# Easier reduction of an oxide when its metal enters an alloy or compound

**Lecturer:** Put Ga₂O₃ beside palladium, and let the palladium hold gallium in solution. Write the oxide per metal atom as $\mathrm{MO}_z$, so that Ga₂O₃ becomes $\mathrm{GaO}_{3/2}$ with $z=3/2$. Let $a_M$ be the activity of the metal M in the alloy, with pure condensed M at the same temperature as the reference, $a_M=1$. Let $p$ be the oxygen pressure at which oxide and metal are in equilibrium, and let $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ be the equilibrium ratio in a mixture of hydrogen and water vapour. A star marks the values for pure M. The claim is

$$\frac{p}{p^*}=a_M^{-2/z},\qquad \frac{r}{r^*}=a_M^{-1/z}.$$

For gallium the exponents are $-4/3$ and $-2/3$. With $a_M<1$ both factors exceed one.

**Student:** Ga₂O₃ has three oxygen atoms. Why isn't $z=3$?

**Lecturer:** Because one formula unit also releases two gallium atoms. For $\mathrm{Ga_2O_3}\rightarrow 2\,\mathrm{Ga}+\tfrac32\mathrm{O_2}$ the product $a_{\mathrm{Ga}}^2\,p^{3/2}$ is fixed at a given temperature, so $p\propto a_{\mathrm{Ga}}^{-4/3}$. The number $z$ counts oxygen atoms per metal atom, and $-2/z=-4/3$ agrees.

**Student:** You have used a mass-action law there. I'd like to see where it comes from.

## Route one: chemical potentials

**Lecturer:** Take the reaction

$$\mathrm{MO}_z\;\rightleftharpoons\;\mathrm{M}+\frac z2\,\mathrm{O_2}.$$

At fixed temperature and pressure, equilibrium means that a small advance of the reaction leaves the Gibbs energy unchanged to first order:

$$\mu_{\mathrm{MO}_z}=\mu_M+\frac z2\,\mu_{\mathrm{O_2}}.$$

The oxide is pure, so $\mu_{\mathrm{MO}_z}$ depends on temperature alone once we ignore the effect of pressure on condensed phases. For the metal, the definition of activity gives

$$\mu_M=\mu_M^*+RT\ln a_M .$$

For oxygen as an ideal gas, with standard pressure $p^\circ$,

$$\mu_{\mathrm{O_2}}=\mu_{\mathrm{O_2}}^\circ+RT\ln\frac{p}{p^\circ}.$$

Now write the equilibrium condition twice, once for the alloy and once for pure M:

$$\mu_{\mathrm{MO}_z}=\mu_M^*+RT\ln a_M+\frac z2\left(\mu_{\mathrm{O_2}}^\circ+RT\ln\frac p{p^\circ}\right),$$

$$\mu_{\mathrm{MO}_z}=\mu_M^*+\frac z2\left(\mu_{\mathrm{O_2}}^\circ+RT\ln\frac{p^*}{p^\circ}\right).$$

Subtract the second from the first. The oxide and all standard terms drop out:

$$0=RT\ln a_M+\frac z2RT\ln\frac p{p^*}
\quad\Longrightarrow\quad \frac p{p^*}=a_M^{-2/z}.$$

**Student:** That settles oxygen. Hydrogen is a different reaction, so why should the exponent be exactly half as large?

**Lecturer:** Do it directly. For $\mathrm{MO}_z+z\,\mathrm{H_2}\rightleftharpoons\mathrm M+z\,\mathrm{H_2O}$ the condition is

$$\mu_{\mathrm{MO}_z}+z\,\mu_{\mathrm{H_2}}=\mu_M+z\,\mu_{\mathrm{H_2O}}.$$

With ideal gases, the pressure-dependent part of $z(\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}})$ is $zRT\ln r$. Subtracting the condition for pure M leaves

$$0=RT\ln a_M+zRT\ln\frac r{r^*}
\quad\Longrightarrow\quad \frac r{r^*}=a_M^{-1/z}.$$

The factor of two has a plain source. One O₂ molecule carries two oxygen atoms, while one H₂ molecule removes one. The water equilibrium $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ says the same: at fixed temperature $r\propto p^{1/2}$, so the factor for $r$ is the square root of the factor for $p$.

**Student:** You call $r$ the equilibrium ratio. An equality doesn't tell me on which side reduction runs.

**Lecturer:** Let the gas have a ratio $r_g$ that need not be the equilibrium one. The Gibbs energy change per mole of M released is

$$\Delta G=RT\ln a_M+zRT\ln\frac{r_g}{r^*}=zRT\ln\frac{r_g}{r},\qquad r=r^*a_M^{-1/z}.$$

It is negative when $r_g<r$. Reduction then runs forward, and $r$ is the upper limit on the water-to-hydrogen ratio, the permitted ratio for short. For $r_g>r$ the gas oxidises M out of the alloy.

**Student:** Could palladium get the same result just by making the surface reaction faster?

**Lecturer:** No. The sign of $\Delta G$ is fixed by the chemical potentials of the initial and final substances, and no rate constant appears in it. Palladium moves the limit through $a_M$.

## Route two: a cycle of reversible work

**Student:** All of that rests on chemical potentials. Can you get the result without them?

**Lecturer:** Yes, with pistons and the second law. Define the activity afresh by the vapour pressure of M: the alloy has vapour pressure $P_M$, pure M has $P_M^*$, and $a_M=P_M/P_M^*$. Treat the vapour as an ideal gas of single atoms, and set the volumes of condensed phases to zero in the work terms.

Prepare two large boxes at the same temperature. Box A holds the oxide, pure M and oxygen at $p^*$. Box B holds the oxide, the alloy and oxygen at $p$. Each is in equilibrium, and each is so large that moving one mole leaves its compositions unchanged. Selective membranes let us withdraw or insert one gas at a time. Carry out these steps reversibly, counting work delivered to the surroundings as positive:

| Step | Work delivered |
|---|---|
| 1. In A, decompose 1 mol of oxide and withdraw $z/2$ mol O₂ at $p^*$ | $+\tfrac z2RT$ |
| 2. Evaporate the 1 mol of pure M at $P_M^*$ | $+RT$ |
| 3. Expand the metal vapour from $P_M^*$ to $a_MP_M^*$ | $-RT\ln a_M$ |
| 4. Condense the vapour into the alloy in B | $-RT$ |
| 5. Bring the oxygen from $p^*$ to $p$ | $\tfrac z2RT\ln(p^*/p)$ |
| 6. Push the oxygen into B, where it oxidises 1 mol of M from the alloy | $-\tfrac z2RT$ |
| 7. Carry the 1 mol of oxide from B back to A | $0$ |

**Student:** Show me the sign of step 3.

**Lecturer:** One mole of ideal gas at pressure $P$ fills the volume $RT/P$. The work is

$$\int_{RT/P_M^*}^{RT/(a_MP_M^*)}\frac{RT}{V}\,dV=RT\ln\frac1{a_M}=-RT\ln a_M .$$

For $a_M<1$ the vapour expands and delivers positive work. Step 5 follows from the same integral for $z/2$ mol of oxygen.

**Student:** And is everything back where it started?

**Lecturer:** Check each substance. Box A lost 1 mol of oxide in step 1 and regained it in step 7. Its pure M gained 1 mol in step 1 and lost it in step 2. The alloy gained 1 mol of M in step 4 and lost it in step 6. The oxygen released by A was bound again in B, and the oxide made there was carried away. The cycle is closed.

Kelvin's form of the second law says that a cycle exchanging heat with a single temperature cannot deliver net work. Our cycle is reversible, so the same statement holds for it run backwards. The net work is therefore zero. The constant-pressure terms cancel in pairs, which leaves

$$-RT\ln a_M+\frac z2RT\ln\frac{p^*}p=0
\quad\Longrightarrow\quad \frac p{p^*}=a_M^{-2/z}.$$

**Student:** So the work gained by letting M into the alloy pays for compressing the oxygen.

**Lecturer:** Exactly that balance. For hydrogen, fill A with H₂ at $h^*$ and H₂O at $w^*$, and B with H₂ at $h$ and H₂O at $w$. Reduce 1 mol of oxide in A, which takes in $z$ mol H₂ and gives out $z$ mol H₂O. The two constant-pressure terms, $-zRT$ and $+zRT$, cancel. Transfer M to the alloy as before. Bring the water from $w^*$ to $w$ and use it in B to oxidise 1 mol of M, which gives back $z$ mol H₂ at $h$. There too the constant-pressure terms cancel. Finally bring this hydrogen from $h$ to $h^*$ and return the oxide to A. The sum is

$$-RT\ln a_M+zRT\ln\frac{w^*}{w}+zRT\ln\frac{h}{h^*}=0 .$$

With $r=w/h$ and $r^*=w^*/h^*$, the last two terms combine to $-zRT\ln(r/r^*)$, and again $r/r^*=a_M^{-1/z}$.

## What each route assumes

**Student:** Then list what I have to grant in each case.

**Lecturer:** Both routes share four premises:

- The temperature is the same with and without the alloy.
- The oxide is pure and in the same crystal form in both cases, so no palladium dissolves in it.
- O₂, H₂ and H₂O behave as ideal gases.
- Pressure has no effect on the condensed phases.

Route one adds the equilibrium condition from the Gibbs energy and the definition $\mu_M=\mu_M^*+RT\ln a_M$. It needs no metal vapour.

Route two adds Kelvin's statement, reversible steps, ideal membranes and an ideal monatomic metal vapour. It needs no chemical potential.

**Student:** But you have defined activity twice. Do the two definitions agree?

**Lecturer:** Under the premises of route two they do. Metal and vapour in equilibrium have equal chemical potentials, and for an ideal vapour $\mu_M-\mu_M^*=RT\ln(P_M/P_M^*)$. Comparison with route one gives $a_M=P_M/P_M^*$.

**Student:** What if the palladium also takes up hydrogen?

**Lecturer:** Neither derivation restricts what else the alloy contains. The $a_M$ in the formula belongs to the alloy as it stands at equilibrium, dissolved hydrogen included.

## Numbers for a model alloy

**Student:** Now give me a case in which the shift matters.

**Lecturer:** Take a model with the stoichiometry of Ga₂O₃ beside palladium at 900 K. Assume a standard Gibbs energy of $\Delta_rG^\circ=$ 100 kJ/mol for

$$\mathrm{GaO_{3/2}}+\tfrac32\mathrm{H_2}\rightarrow\mathrm{Ga}+\tfrac32\mathrm{H_2O}.$$

For the solution, set $a_{\mathrm{Ga}}=\gamma x$, with $x$ the atomic fraction of gallium and an assumed activity coefficient $\gamma=$ 10⁻⁴, constant from $x=0$ up to an assumed $x_m=$ 0.4. The results belong to this model.

With pure gallium as the product, the limit is

$$r^*=\exp\left(-\frac{\Delta_rG^\circ}{zRT}\right),$$

which comes to 1.35 × 10⁻⁴. At $x=$ 0.05 the activity is 5.00 × 10⁻⁶, and the formulas give:

| Quantity | Value |
|---|---|
| factor on the oxygen pressure, $a_{\mathrm{Ga}}^{-4/3}$ | 1.17 × 10⁷ |
| factor on the water-to-hydrogen ratio, $a_{\mathrm{Ga}}^{-2/3}$ | 3420 |
| permitted ratio $r$ beside the alloy | 0.462 |
| rise of $RT\ln (p/p^\circ)$, in kJ per mol O₂ | 122 |

The last line is the upward shift of the oxide's line in a diagram of oxygen potential against temperature, $-(2/z)RT\ln a_{\mathrm{Ga}}$.

**Student:** Your $\gamma$ is assumed. How much hangs on it?

**Lecturer:** At fixed $x$ the ratio scales as $\gamma^{-1/z}$. If $\gamma$ is ten times larger, the permitted ratio falls by a factor of 4.64.

**Student:** Suppose I start with palladium that holds no gallium at all. Then $a_{\mathrm{Ga}}=0$ and the formula diverges.

**Lecturer:** The divergence has a meaning. As $x\to0$, the permitted ratio $r^*(\gamma x)^{-1/z}$ grows without bound, so at any finite $r_g$ the first gallium enters the palladium. Uptake raises $x$ and lowers the limit, which reaches $r^*(\gamma x_m)^{-1/z}$ at the end of the range of constant $\gamma$. With enough oxide and a gas held at $r_g>r^*(\gamma x_m)^{-1/z}$, the limit meets the gas within this range. Setting $r=r_g$ and solving for $x$ gives

$$x_{\mathrm{eq}}=\frac1\gamma\left(\frac{r^*}{r_g}\right)^{z}.$$

Let a flowing gas hold $r_g=$ 0.5. This is above $r^*$, so the gas cannot reduce the model oxide to pure gallium. It still loads the palladium up to $x_{\mathrm{eq}}=$ 0.0444. An alloy that starts at $x=$ 0.05 lies above this value and loses gallium to the oxide.

**Student:** And in a closed vessel, where the water stays in the gas?

**Lecturer:** Then $r_g$ rises as the oxide is reduced. Put in 1 mol of palladium, 1 mol of H₂ and an excess of oxide, at constant temperature and total pressure. Assume that the palladium takes up gallium alone. Let $s$ be the moles of gallium dissolved. The gas then holds $zs$ mol of H₂O and $1-zs$ mol of H₂. Since $zs<1$, the atomic fraction $x=s/(1+s)$ stays below $1/(1+z)=x_m$, within the range of constant $\gamma$. Constant $\gamma$ for gallium goes with ideal behaviour of palladium, so apart from a constant

$$\begin{aligned}\frac{G}{RT}={}&s\left(\frac{\Delta_rG^\circ}{RT}+\ln\gamma\right)+s\ln\frac s{1+s}+\ln\frac1{1+s}\\&+zs\ln(zs)+(1-zs)\ln(1-zs).\end{aligned}$$

Setting the derivative to zero gives

$$\frac{\Delta_rG^\circ}{RT}+\ln\frac{\gamma s}{1+s}+z\ln\frac{zs}{1-zs}=0 .$$

This is $r=r^*a_{\mathrm{Ga}}^{-1/z}$ again, with $x=s/(1+s)$ and $r=zs/(1-zs)$. The left side increases steadily with $s$ from $-\infty$ to $+\infty$, so there is one solution, and it is the minimum of $G$. Here it lies at $s=$ 0.137, which means $x=$ 0.120 and a final gas ratio of 0.258.

The atomic fraction $x$ of gallium is varied in the plot, which compares the permitted ratio with the ratio in the gas, at 900 K with $\Delta_rG^\circ=$ 100 kJ/mol and $\gamma=$ 10⁻⁴ held fixed. The permitted ratio falls as the palladium takes up gallium, and uptake stops where it meets the gas. For the flowing gas this happens at $x=$ 0.0444, and for the closed vessel, whose gas grows wetter along the rising curve, at $x=$ 0.120.

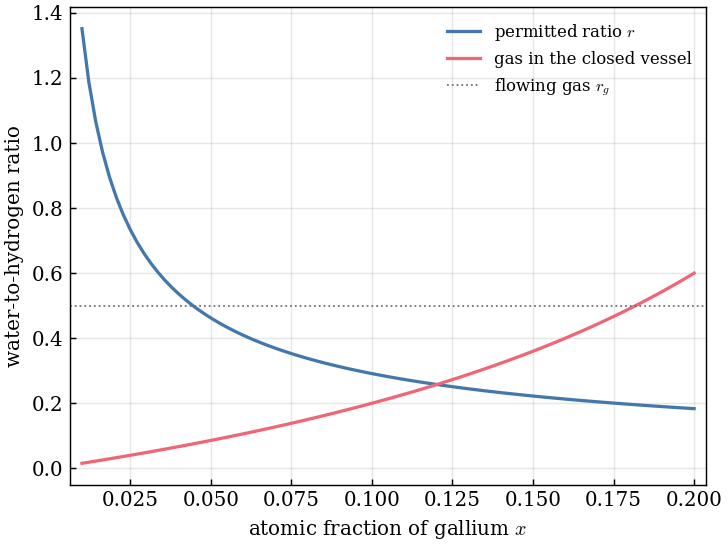

## When the metal forms a compound

**Student:** The heading also promised compounds. If the compound has a fixed composition, what is $a_M$ there?

**Lecturer:** Its neighbour fixes it. Let a compound $\mathrm{MPd}_n$ coexist with a palladium phase of activity $a_{\mathrm{Pd}}$. Let $\Delta_fG^\circ$ be the Gibbs energy of forming the compound from pure M and pure palladium, per mole of M. Equilibrium between the compound and its elements requires

$$\Delta_fG^\circ=RT\ln a_M+nRT\ln a_{\mathrm{Pd}}
\quad\Longrightarrow\quad a_M=a_{\mathrm{Pd}}^{-n}\exp\left(\frac{\Delta_fG^\circ}{RT}\right).$$

Insert this in the result for hydrogen:

$$r=a_{\mathrm{Pd}}^{\,n/z}\exp\left(-\frac{\Delta_rG^\circ+\Delta_fG^\circ}{zRT}\right).$$

The two Gibbs energies add, as they must for the overall reaction $\mathrm{MO}_z+n\,\mathrm{Pd}+z\,\mathrm{H_2}\rightarrow\mathrm{MPd}_n+z\,\mathrm{H_2O}$.

**Student:** And with numbers?

**Lecturer:** Take a separate model in which the palladium beside the compound is pure, $a_{\mathrm{Pd}}=1$. Keep the temperature and $\Delta_rG^\circ$, and assume $\Delta_fG^\circ=$ −90 kJ/mol. Then $a_{\mathrm{Ga}}=$ 5.98 × 10⁻⁶, and the permitted ratio is 0.410, against 1.35 × 10⁻⁴ for pure gallium. A gas with $r_g=$ 0.5 is above this limit, so in this model it does not turn oxide and pure palladium into the compound. A gas whose ratio lies between the two limits does so, although it cannot make pure gallium.